# Eddy-current semicircle and a thickness ratio free of lift-off

Dear colleague,

Your coil returns two numbers, an added resistance and a change of inductance. Both depend on the coil-to-film distance, and so on pad thickness if the pad lies between them. In a model with one spatial frequency, the quotient of lost reactance and added resistance is free of that distance and, in the thin-film limit, proportional to film thickness. I derive this from Maxwell's equations for a film of finite thickness, take the thin-film limit, and evaluate the result for a cobalt film.

## Premises and conventions

1. Fields vary as the real part of $e^{i\omega t'}$, with $t'$ the time and $\omega>0$. Phasors are peak amplitudes, and an inductive reactance is positive.
2. The film is uniform and fills $-t<z<0$. It has thickness $t$, a real ohmic conductivity $\sigma$ and permeability $\mu_0$.
3. Everything outside the film, apart from the coil winding, is nonconducting and has permeability $\mu_0$. Displacement current is neglected.
4. The coil is a thin winding in the plane $z=h$, where $h>0$ is the lift-off. At terminal current $I$ it carries the sheet current $K_y=nI\cos kx$, with one wavenumber $k>0$ and a real winding density amplitude $n$. The winding pattern does not change when the film is brought near.
5. The winding and the fields are uniform along $y$. I count the voltage of a section of area $S$ that spans whole periods in $x$. End connections contribute nothing.

By symmetry the vector potential has one component,
$$A_y(x,z)=A(z)\cos kx .$$
It does not depend on $y$, so its divergence vanishes. With zero scalar potential, the electric field is $E_y=-i\omega A_y$.

## The field equations

In the film, Ampère's law with $J_y=\sigma E_y$ reads $\nabla^2A_y=-\mu_0J_y=i\omega\mu_0\sigma A_y$. The $x$-derivatives give $-k^2A_y$, hence
$$A''=q^2A,\qquad q^2=k^2+i\omega\mu_0\sigma \quad(\text{film}). \tag{1}$$
Outside the film and away from the winding, $\sigma=0$ and
$$A''=k^2A. \tag{2}$$

At the winding $A$ is continuous, while integrating Ampère's law across the sheet gives a jump $-\mu_0nI$ in $A'$. Without a film, the solution that decays on both sides is
$$A_{\rm coil}(z)=\frac{\mu_0nI}{2k}\,e^{-k|z-h|}. \tag{3}$$
Its slope changes from $+k$ to $-k$ times the prefactor, which is the required jump.

Below the coil this is $A_0e^{kz}$, with
$$A_0=\frac{\mu_0nI}{2k}\,e^{-kh}. \tag{4}$$

## Reflection from a film of finite thickness

The eddy currents add a field that decays upward from the film. Between film and coil, therefore,
$$A=A_0\left(e^{kz}+\Gamma e^{-kz}\right). \tag{5}$$
Below the film the field must decay downward, so $A=De^{k(z+t)}$ there.

The permeability is the same everywhere and the film carries no current concentrated at its faces. Both $A$ and $A'$ are therefore continuous at $z=-t$ and $z=0$. The solution of (1) with $A(-t)=D$ and $A'(-t)=kD$ is
$$A=D\left[\cosh q(z+t)+\frac kq\sinh q(z+t)\right].$$
At the upper face it gives
$$A(0)=D\left[\cosh qt+\frac kq\sinh qt\right],\qquad A'(0)=D\left[q\sinh qt+k\cosh qt\right].$$
From (5), $A(0)=A_0(1+\Gamma)$ and $A'(0)=kA_0(1-\Gamma)$. Eliminating $A_0$,
$$\Gamma=\frac{kA(0)-A'(0)}{kA(0)+A'(0)}
=-\frac{(q^2-k^2)\sinh qt}{2kq\cosh qt+(q^2+k^2)\sinh qt}. \tag{6}$$
The two terms $k\cosh qt$ cancel in the numerator and add in the denominator.

Now define the dimensionless sheet parameter
$$X=\frac{\omega\mu_0\sigma t}{2k}. \tag{7}$$
From (1), $(q^2-k^2)t/(2k)=iX$ and $(q^2+k^2)t/(2k)=kt+iX$. Multiply the numerator and denominator of (6) by $t/(2k\sinh qt)$. The result is
$$\Gamma=-\frac{iX}{g+iX},\qquad g=qt\coth qt+kt. \tag{8}$$
Equation (8) holds for any thickness within the premises.

## From reflected field to coil impedance

The reflected part of the potential at the winding is
$$\Delta A(h)=\Gamma A_0e^{-kh}=\Gamma\,\frac{\mu_0nI}{2k}\,e^{-2kh}.$$
One factor $e^{-kh}$ belongs to the path down and one to the path back.

The terminals must supply a voltage opposite to the induced electromotive force. Since $E_y=-i\omega A_y$, each conductor contributes $+i\omega$ times the line integral of $A_y$ along its direction. Summing over the winding,
$$\Delta V=i\omega\int_S n\cos kx\;\Delta A(h)\cos kx\,dS
=\frac{i\omega nS}{2}\,\Delta A(h),$$
because $\cos^2kx$ averages to $1/2$ over whole periods. Dividing by $I$,
$$\Delta Z=iC\,\Gamma,\qquad C=\frac{\omega\mu_0n^2S}{4k}\,e^{-2kh}. \tag{9}$$
Here $C$ is real, positive and has the unit of resistance. With (8),
$$\Delta Z=\frac{CX}{g+iX}. \tag{10}$$

The difference $\Delta Z$ is taken from the coil impedance without the film. In this model that reference does not depend on $h$, because with $\sigma=0$ equation (6) gives $\Gamma=0$.

## The thin-film limit

Let $\delta=\sqrt{2/(\omega\mu_0\sigma)}$ be the skin depth. Then
$$(qt)^2=(kt)^2+2i\left(\frac t\delta\right)^2,\qquad \left(\frac t\delta\right)^2=kt\,X. \tag{11}$$
Two conditions make $g$ approach 1: $t\ll\delta$ and $kt\ll1$. Together they make $|qt|$ small, so $qt\coth qt\to1$, and the second removes the remaining $kt$. The condition on skin depth does not imply the one on $kt$, since $k$ can be chosen independently of $\delta$.

Formally, let $t\to0$ with $\sigma t$, $\omega$ and $k$ fixed. Then $X$ stays fixed, $kt\to0$, and (11) gives $qt\to0$. The limit is
$$\boxed{\Delta Z=\frac{CX}{1+iX}} \tag{12}$$

An energy balance gives an independent check. In the limit, the potential amplitude at the film is $A_0(1+\Gamma)=A_0/(1+iX)$. The sheet conductance is $\sigma t$ and the electric amplitude is $\omega$ times the potential amplitude. The time-averaged Joule heat is then
$$P=\frac12\,\sigma t\,\omega^2\,\frac{|A_0|^2}{1+X^2}\,\frac S2
=\frac{\omega^2\mu_0^2\,\sigma t\,n^2S|I|^2e^{-2kh}}{16k^2(1+X^2)}.$$
Definitions (7) and (9) give $CX=\omega^2\mu_0^2\sigma t\,n^2Se^{-2kh}/(8k^2)$. Hence
$$P=\frac12|I|^2\frac{CX}{1+X^2}=\frac12|I|^2\,{\rm Re}\,\Delta Z .$$
The heat in the film equals the extra power drawn by the coil.

## The semicircle and its peak

Write $\Delta Z=\Delta R+i\omega\Delta L$. Multiplying the numerator and denominator of (12) by $1-iX$ gives
$$\Delta R=\frac{CX}{1+X^2},\qquad \omega\Delta L=-\frac{CX^2}{1+X^2}. \tag{13}$$
The film adds resistance and lowers inductance.

Set $X=\tan\theta$ with $0<\theta<\pi/2$. Then
$$\Delta R=\frac C2\sin2\theta,\qquad \omega\Delta L=-\frac C2(1-\cos2\theta).$$
Squaring and adding,
$$(\Delta R)^2+\left(\omega\Delta L+\frac C2\right)^2=\left(\frac C2\right)^2. \tag{14}$$
The angle $2\theta$ runs once from 0 to $\pi$. At fixed $C$ the locus is therefore a semicircle on the side $\Delta R>0$, with centre $-iC/2$ and radius $C/2$. It starts at the origin for $X\to0$ and tends to $-iC$ for $X\to\infty$.

For the peak, differentiate at fixed $C$:
$$\frac{d\Delta R}{dX}=C\,\frac{1-X^2}{(1+X^2)^2}.$$
The derivative is positive below $X=1$ and negative above it. The maximum is $\Delta R=C/2$, at $X=1$. For a fixed current amplitude this is also the peak of the heat $P$. The corresponding thickness is
$$t_1=\frac{2k}{\omega\mu_0\sigma}. \tag{15}$$

This peak belongs to a change of $\sigma t$ at fixed frequency, wavenumber and lift-off. A frequency sweep behaves differently, because $C$ is itself proportional to $\omega$. From (7) and (9), $C=n^2Se^{-2kh}X/(2\sigma t)$, so
$$\Delta R=\frac{n^2Se^{-2kh}}{2\sigma t}\,\frac{X^2}{1+X^2}.$$
At fixed film and lift-off this rises monotonically with $\omega$ and has no maximum at $X=1$.

## The ratio that drops the lift-off

Divide the lost reactance by the added resistance. From (13),
$$\boxed{\rho\equiv\frac{-\omega\Delta L}{\Delta R}=X=\frac{\omega\mu_0\sigma t}{2k}} \tag{16}$$
The factor $\omega$ on the left matters: it turns an inductance into a reactance and makes the ratio dimensionless. The common factor $C$ has cancelled, and with it $h$, $n$ and $S$. In the impedance plane, a change of lift-off moves the point along a straight ray through the origin. A change of thickness rotates that ray.

Solving for the thickness,
$$t=\frac{2k\rho}{\omega\mu_0\sigma}=-\frac{2k}{\mu_0\sigma}\,\frac{\Delta L}{\Delta R}. \tag{17}$$
If two readings $a$ and $b$ share the same $\omega$, $k$ and $\sigma$, then
$$\frac{t_b}{t_a}=\frac{\rho_b}{\rho_a}, \tag{18}$$
even when their lift-offs differ. This thickness ratio needs neither $k$ nor $\sigma$ as a number.

## The first correction for finite thickness

Equation (10) shows that $C$ cancels before the thin-film limit is taken. Since $1/\Delta Z=(g+iX)/(CX)$ and $CX$ is real and positive,
$$\rho=\frac{{\rm Im}(g+iX)}{{\rm Re}(g+iX)}. \tag{19}$$
For small $u$, $u\coth u=1+u^2/3+O(u^4)$. Put $u=qt$ and use (11) at fixed $X$:
$$g=1+kt+\frac{2i}{3}\,kt\,X+O\!\left((kt)^2\right).$$
Therefore
$$\rho=X\,\frac{1+\frac23kt}{1+kt}+O\!\left((kt)^2\right)
=X\left(1-\frac{kt}{3}\right)+O\!\left((kt)^2\right). \tag{20}$$
Used on a film of finite thickness, formula (17) thus returns a value too low by $kt^2/3$ at leading order.

## Why one spatial frequency is required

Suppose the winding has several components $n_j\cos k_jx$ with distinct $k_j$, and let the section span whole common periods. The uniform film returns each component at its own $k_j$. Cross terms average to zero, so the impedances add:
$$\Delta Z=\sum_j\frac{C_jX_j}{1+iX_j},\qquad X_j=\frac a{k_j},\qquad a=\frac{\omega\mu_0\sigma t}{2},\qquad C_j\propto e^{-2k_jh}.$$
With the positive weights $w_j=C_jX_j/(1+X_j^2)$, equation (13) gives
$$\rho=\frac{\sum_jw_jX_j}{\sum_jw_j}=a\left\langle\frac1k\right\rangle,$$
where brackets denote the weighted mean. Each weight obeys $dw_j/dh=-2k_jw_j$. Differentiating the quotient,
$$\frac{d\rho}{dh}=2a\left(\langle k\rangle\left\langle\frac1k\right\rangle-1\right)\ge0. \tag{21}$$
The inequality is Cauchy–Schwarz, and equality requires all contributing $k_j$ to coincide. With two or more components the ratio rises with lift-off, since the weight shifts toward smaller $k$. The single wavenumber in premise 4 is what makes $\rho$ independent of $h$.

## Numerical illustration: a cobalt film

Take a cobalt film of thickness 200 nm at 20 MHz, treated as nonmagnetic. I assume a conductivity of 10⁷ S/m and a coil wavenumber of 1 mm⁻¹. The winding has an assumed density amplitude of 2 mm⁻¹, and its section is one period long and an assumed 10 mm wide. The two lift-offs, 1 mm and 1.5 mm, are assumed as well. The results belong to this model film and coil.

The skin depth is 35.6 µm, so $t/\delta=$ 0.00562, while $kt=$ 2.00 × 10⁻⁴. Both thin-film conditions are met. Equation (7) gives
$$X=\frac{\omega\mu_0\sigma t}{2k},\quad\text{with the value}$$
0.158. The film lies below the loss peak, which (15) places at a thickness of 1.27 µm.

I compute the two readings from the finite-thickness result (10):

| Lift-off (mm) | $C$ (Ω) | $\Delta R$ (Ω) | $-\omega\Delta L$ (Ω) | $\rho$ |
|---|---|---|---|---|
| 1 | 1.34 | 0.207 | 0.0327 | 0.158 |
| 1.5 | 0.494 | 0.0761 | 0.0120 | 0.158 |

The greater lift-off multiplies both signals by $e^{-2k(h_2-h_1)}=$ 0.368 and leaves their ratio unchanged. Inserted in (17), either row returns a thickness of 199.99 nm. The shortfall from the input thickness is 0.0133 nm, in agreement with $kt^2/3$.

Added resistance $\Delta R$ and lost reactance $-\omega\Delta L$ from (10) are plotted against film thickness for lift-offs $h_1=$ 1 mm and $h_2=$ 1.5 mm, with the frequency held at 20 MHz, the conductivity at 10⁷ S/m, the wavenumber at 1 mm⁻¹ and the winding unchanged. The greater lift-off lowers both curves by the same factor, so they still cross at the same thickness, close to $t_1=$ 1.27 µm, where the added resistance peaks.

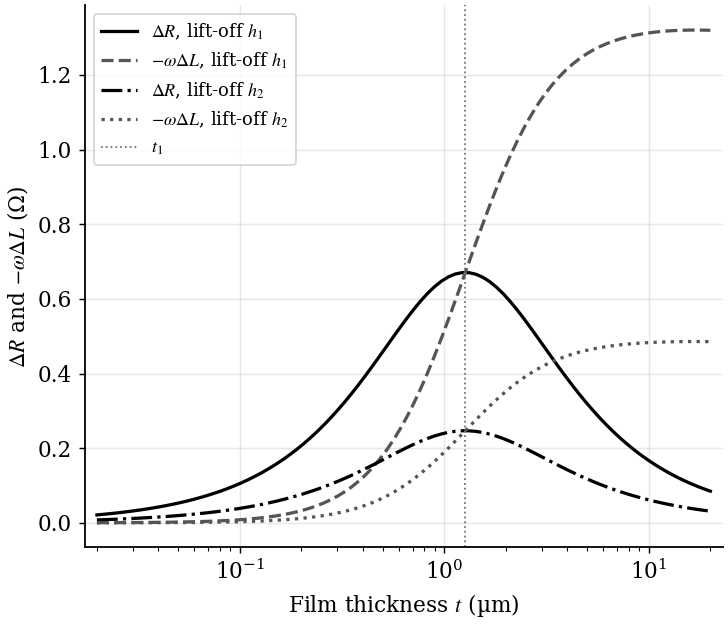

Compare this with a reading based on resistance alone. Suppose the lift-off has moved from the first value to the second, but $C$ is still taken from the first. With $r=\Delta R_2/C_1$, the thin-film equation $r=X'/(1+X'^2)$ has the root below the peak
$$X'=\frac{1-\sqrt{1-4r^2}}{2r}.$$
It would report a thickness of 72.0 nm for the same film. The ratio $\rho$ removes this error because numerator and denominator carry the same $C$.